\section*{Effective reaction rate of a diffuse oxidation layer}

\subsection*{1. Premises and conventions}

In the sharp-interface model of thermal oxidation, oxidant diffuses through the oxide and is consumed on the plane where oxide meets silicon. The consumption per unit area and time is $kC_i$, where $C_i$ is the oxidant concentration on that plane and $k>0$ is the surface rate constant, with the dimension of a velocity. In the diffuse model the plane is replaced by a reacting layer of width $w$, under the following premises.

\begin{enumerate}
\item The geometry is planar. The coordinate $x$ points from the oxide towards the silicon. The layer occupies $0\le x\le w$, and non-reacting oxide lies at $x<0$.
\item The flux, counted positive along $+x$, obeys Fick's law $J=-D\,dC/dx$, with the same constant $D>0$ in oxide and layer. Both $C$ and $J$ are continuous at $x=0$.
\item The reaction is of first order and is spread uniformly: inside the layer the consumption per unit volume and time is $(k/w)C$. With this normalisation a uniform concentration $C$ gives the consumption $kC$ per unit area, as in the sharp model.
\item The layer is sealed on its silicon side: $J(w)=0$.
\item Transport is quasi-stationary. At each instant $C$ obeys the steady diffusion equation; the term $\partial C/\partial t$ and transport by the motion of oxide or layer are omitted.
\end{enumerate}

Write $C_0=C(0)>0$ for the concentration at the oxide-side edge of the layer and $F=J(0)$ for the flux entering there. The effective rate is defined with reference to this edge:
\begin{equation}
k_{\mathrm{eff}}=\frac{F}{C_0}.
\label{eq:def}
\end{equation}
The oxide at $x<0$ therefore sees the layer as a sharp boundary at $x=0$ with rate constant $k_{\mathrm{eff}}$.

\subsection*{2. Concentration in the layer}

In the steady state the flux lost across a slice $dx$ equals the consumption in that slice, so $dJ/dx=-(k/w)C$. Inserting Fick's law and adding the edge conditions gives
\begin{equation}
D\,\frac{d^2C}{dx^2}=\frac{k}{w}\,C,\qquad C(0)=C_0,\qquad \frac{dC}{dx}(w)=0 .
\label{eq:bvp}
\end{equation}
Define two lengths and two dimensionless numbers:
\begin{equation}
\ell=\frac{D}{k},\qquad \lambda=\sqrt{\frac{Dw}{k}},\qquad
\phi=\frac{w}{\lambda},\qquad \varepsilon=\phi^2=\frac{kw}{D}=\frac{w}{\ell}.
\label{eq:scales}
\end{equation}
The Damk\"ohler number $\varepsilon$ is the ratio of the diffusion time $w^2/D$ to the reaction time $w/k$ of the layer.

The differential equation now reads $d^2C/dx^2=C/\lambda^2$. Its general solution, written about the sealed edge, is
\begin{equation}
C(x)=a\cosh\frac{w-x}{\lambda}+b\sinh\frac{w-x}{\lambda}.
\end{equation}
The slope at $x=w$ is $-b/\lambda$, so the seal requires $b=0$. The condition at $x=0$ then gives $a\cosh\phi=C_0$. Both constants are fixed, and the unique solution of \eqref{eq:bvp} is
\begin{equation}
C(x)=C_0\,\frac{\cosh[(w-x)/\lambda]}{\cosh\phi}.
\label{eq:profile}
\end{equation}

\subsection*{3. The effective rate}

Differentiate \eqref{eq:profile} and evaluate Fick's law at $x=0$:
\begin{equation}
F=-D\,\frac{dC}{dx}(0)=\frac{D}{\lambda}\,C_0\tanh\phi .
\end{equation}
By \eqref{eq:scales}, $D/\lambda=\sqrt{kD/w}=k/\phi$. The definition \eqref{eq:def} therefore yields, for any $w>0$ under premises 1--5,
\begin{equation}
\boxed{\;k_{\mathrm{eff}}=\sqrt{\frac{kD}{w}}\,\tanh\sqrt{\frac{kw}{D}}=k\,\frac{\tanh\phi}{\phi}\;}
\label{eq:keff}
\end{equation}
Integrating the sink over the layer gives the same flux, as conservation of oxidant requires:
\begin{equation}
\frac{k}{w}\int_0^w C\,dx=\frac{k}{w}\,C_0\,\frac{\lambda\sinh\phi}{\cosh\phi}=kC_0\,\frac{\tanh\phi}{\phi}=F .
\label{eq:balance}
\end{equation}
Hence $k_{\mathrm{eff}}/k$ is the mean concentration in the layer divided by $C_0$. The profile falls with depth, so the mean lies below $C_0$ and $k_{\mathrm{eff}}<k$.

\subsection*{4. Thin and wide layers}

Insert the Taylor series $\tanh\phi=\phi-\phi^3/3+2\phi^5/15-\dots$ into \eqref{eq:keff}:
\begin{equation}
k_{\mathrm{eff}}=k\left[1-\frac{kw}{3D}+\frac{2}{15}\left(\frac{kw}{D}\right)^2-\dots\right].
\label{eq:series}
\end{equation}
The poles of $\tanh\phi$ nearest the origin lie at $\phi=\pm i\pi/2$, so the series converges for $\varepsilon<\pi^2/4$. The sharp rate is recovered as $w\to0$, with an error of first order in $w$.

The factor $1/3$ follows from the shape of the profile. With $\xi=x/w$, expansion of \eqref{eq:profile} gives
\begin{equation}
\frac{C}{C_0}=1-\varepsilon\left(\xi-\frac{\xi^2}{2}\right)+O(\varepsilon^2).
\end{equation}
The mean of $\xi-\xi^2/2$ over $0\le\xi\le1$ is $1/2-1/6=1/3$, and \eqref{eq:balance} then reproduces the first correction in \eqref{eq:series}.

For $\varepsilon\to\infty$, $\tanh\phi\to1$ and $k_{\mathrm{eff}}$ is asymptotic to $\sqrt{kD/w}=k\lambda/w$. In this limit the concentration decays over the length $\lambda$, and the fraction $\lambda/w$ of the layer takes part in the reaction.

The passage from the thin-layer series \eqref{eq:series} to the wide-layer asymptote is shown in the figure, where $k_{\mathrm{eff}}/k$ from \eqref{eq:keff} is plotted against $\varepsilon$, the only parameter on which it depends. For small $\varepsilon$ the rate stays close to the sharp value and follows $1/(1+\varepsilon/3)$, which agrees with the series to first order. Beyond $\varepsilon=\pi^2/4$, where the series ceases to converge, this form falls increasingly short, and the full result approaches $\lambda/w=\varepsilon^{-1/2}$ from below.

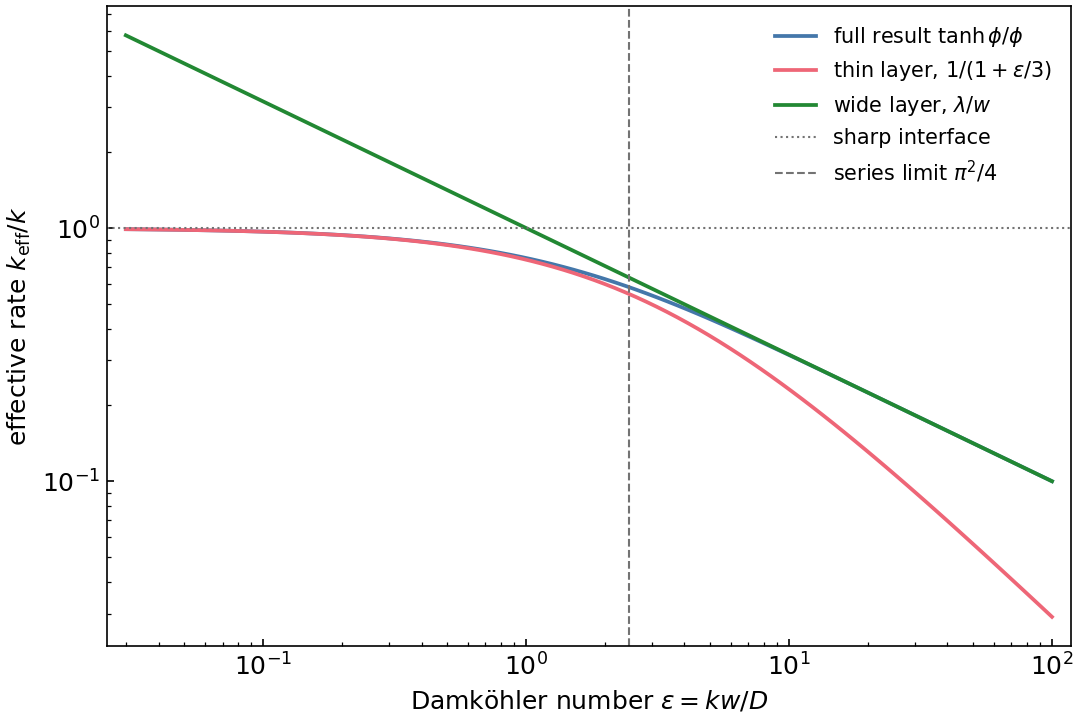

\subsection*{5. Width allowed for a given error}

Define the relative rate error $\delta$ and the ratio $g$ by
\begin{equation}
\delta=1-\frac{k_{\mathrm{eff}}}{k}=1-\frac1g,\qquad g(\varepsilon)=\frac{k}{k_{\mathrm{eff}}}=\phi\coth\phi .
\label{eq:delta}
\end{equation}
The partial-fraction expansion of the hyperbolic cotangent, valid for all real $\phi\neq0$, gives
\begin{equation}
g(\varepsilon)=1+2\sum_{n=1}^{\infty}\frac{\varepsilon}{\varepsilon+n^2\pi^2}.
\label{eq:pf}
\end{equation}
Each term increases with $\varepsilon$. Also $g\to1$ as $\varepsilon\to0$, and $g>\phi$ grows without bound. Thus $\delta$ rises monotonically from 0 towards 1, and each tolerance $0<\delta_0<1$ fixes a single largest width:
\begin{equation}
w_{\max}=\ell\,\varepsilon_{\max},\qquad
\frac{\tanh\sqrt{\varepsilon_{\max}}}{\sqrt{\varepsilon_{\max}}}=1-\delta_0 .
\label{eq:wmax}
\end{equation}
For a small tolerance, put $\varepsilon_{\max}=c_1\delta_0+c_2\delta_0^2+\dots$ into $\delta_0=\varepsilon_{\max}/3-2\varepsilon_{\max}^2/15+\dots$. The first order gives $c_1=3$. The second gives $c_2/3=2c_1^2/15$, so $c_2=18/5$ and
\begin{equation}
w_{\max}=\frac{D}{k}\left[3\delta_0+\frac{18}{5}\,\delta_0^2+O(\delta_0^3)\right].
\end{equation}

A closed criterion for any tolerance follows from bounds on $g$. For $y>0$, $y-y^2<y/(1+y)<y$. Apply this to each term of \eqref{eq:pf} with $y=\varepsilon/(n^2\pi^2)$, and use $\sum n^{-2}=\pi^2/6$ and $\sum n^{-4}=\pi^4/90$:
\begin{equation}
\frac{\varepsilon}{3}-\frac{\varepsilon^2}{45}<g-1<\frac{\varepsilon}{3}\qquad(\varepsilon>0).
\label{eq:bounds}
\end{equation}
The upper bound and \eqref{eq:delta} give $\delta<\varepsilon/(3+\varepsilon)$. This last quantity does not exceed $\delta_0$ when $\varepsilon\le3\delta_0/(1-\delta_0)$. A sufficient condition for $\delta<\delta_0$ is therefore
\begin{equation}
\boxed{\;w\le w_{\mathrm{s}}=\frac{3\delta_0}{1-\delta_0}\,\frac{D}{k}\;}
\label{eq:safe}
\end{equation}

\subsection*{6. Effect on the growth law}

Three further premises connect the flux to the growth.

\begin{enumerate}
\setcounter{enumi}{5}
\item The outer oxide surface is held at the concentration $C^*$.
\item The oxide thickness $X$ is measured from that surface to a nominal interface at $x=\theta w$, with fixed $0\le\theta\le1$ and with $X\ge\theta w$. The layer moves with this interface and keeps its width.
\item A unit volume of oxide incorporates $N$ oxidant molecules, so $N\,dX/dt=F$.
\end{enumerate}

The non-reacting oxide has thickness $X-\theta w$ and carries a uniform flux, so $C^*-C_0=F(X-\theta w)/D$. Eliminate $C_0=F/k_{\mathrm{eff}}$ and use $D/k_{\mathrm{eff}}=\ell g$:
\begin{equation}
F=\frac{DC^*}{X-\theta w+\ell g}=\frac{DC^*}{X+\ell+s},\qquad
s=w\left(\frac{g-1}{\varepsilon}-\theta\right).
\label{eq:flux}
\end{equation}
The sharp model is the limit $w\to0$, in which $s\to0$. The diffuse layer thus acts as an additional oxide thickness $s$ in the diffusion path. Dividing \eqref{eq:bounds} by $\varepsilon$ bounds this offset:
\begin{equation}
w\left(\frac13-\theta-\frac{\varepsilon}{45}\right)<s<w\left(\frac13-\theta\right).
\label{eq:sbounds}
\end{equation}

Premise 8 and \eqref{eq:flux} give $(X+\ell+s)\,dX=(DC^*/N)\,dt$. Integration from $X_i$ at time zero to $X_f>X_i$ at time $t$ yields the linear-parabolic law
\begin{equation}
X_f^2-X_i^2+A\,(X_f-X_i)=Bt,\qquad A=2(\ell+s),\qquad B=\frac{2DC^*}{N}.
\end{equation}
The layer changes $A$ by $2s$ and leaves $B$ unchanged. With $\bar X=(X_i+X_f)/2$, the growth time $t$ and its value $t_0$ in the sharp model satisfy
\begin{equation}
t=\frac{N\,(X_f-X_i)\,(\bar X+\ell+s)}{DC^*},\qquad
\frac{t-t_0}{t_0}=\frac{s}{\bar X+\ell}.
\label{eq:time}
\end{equation}
Combining this with \eqref{eq:sbounds} and $w/(\bar X+\ell)<\varepsilon$ gives three cases.

\begin{itemize}
\item $\theta=0$, layer on the silicon side of the nominal interface: $s>0$ because $g>1$. Growth is too slow, and the relative time error is below $\varepsilon/3$.
\item $\theta=1/2$, centred layer: $s<-w/6$. Growth is too fast, although $k_{\mathrm{eff}}<k$, because the non-reacting path is shortened by $w/2$.
\item $\theta=1/3$: the term of first order in $w$ cancels. Then $|s|<w\varepsilon/45$, and the relative time error is below $\varepsilon^2/45$ in magnitude.
\end{itemize}

\subsection*{7. Numerical illustration}

Take dry O$_2$ oxidation at $900\,^{\circ}\mathrm{C}$ with a reaction layer of width $w=1$~nm. The model oxide at this temperature has the assumed parameters $D=2 \times 10^{-9}$~cm$^2$/s, $k=2 \times 10^{-4}$~cm/s, $C^*=5 \times 10^{16}$~cm$^{-3}$ and $N=2 \times 10^{22}$~cm$^{-3}$. The results below belong to this model.

From \eqref{eq:scales}, $\ell=100$~nm, $\lambda=10$~nm and $\varepsilon=0.0100$. By \eqref{eq:profile}, the concentration at the sealed edge is $0.9950\,C_0$. Equations \eqref{eq:keff} and \eqref{eq:delta} give
\begin{equation}
\frac{k_{\mathrm{eff}}}{k}=0.99668,\qquad \delta=0.3320\,\%.
\end{equation}
The first-order estimate $\varepsilon/3$ is $0.3333\,\%$, and the bound $\varepsilon/(3+\varepsilon)$ is $0.3322\,\%$.

For growth from $X_i=2$~nm to $X_f=10$~nm the sharp model takes $t_0=1696$~s. Equations \eqref{eq:flux} and \eqref{eq:time} give the offset and the time error for the three placements of the layer:
\begin{center}
\begin{tabular}{ccc}
$\theta$ & $s$ (nm) & $(t-t_0)/t_0$ (\%)\\
\hline
$0$ & $0.333$ & $0.314$\\
$1/3$ & $-2.22 \times 10^{-4}$ & $-2.09 \times 10^{-4}$\\
$1/2$ & $-0.167$ & $-0.157$\\
\end{tabular}
\end{center}

For a rate tolerance $\delta_0=0.01$, the sufficient condition \eqref{eq:safe} allows $w_{\mathrm{s}}=3.030$~nm, and the root of \eqref{eq:wmax} gives $w_{\max}=3.036$~nm. The layer of width $1$~nm meets this tolerance.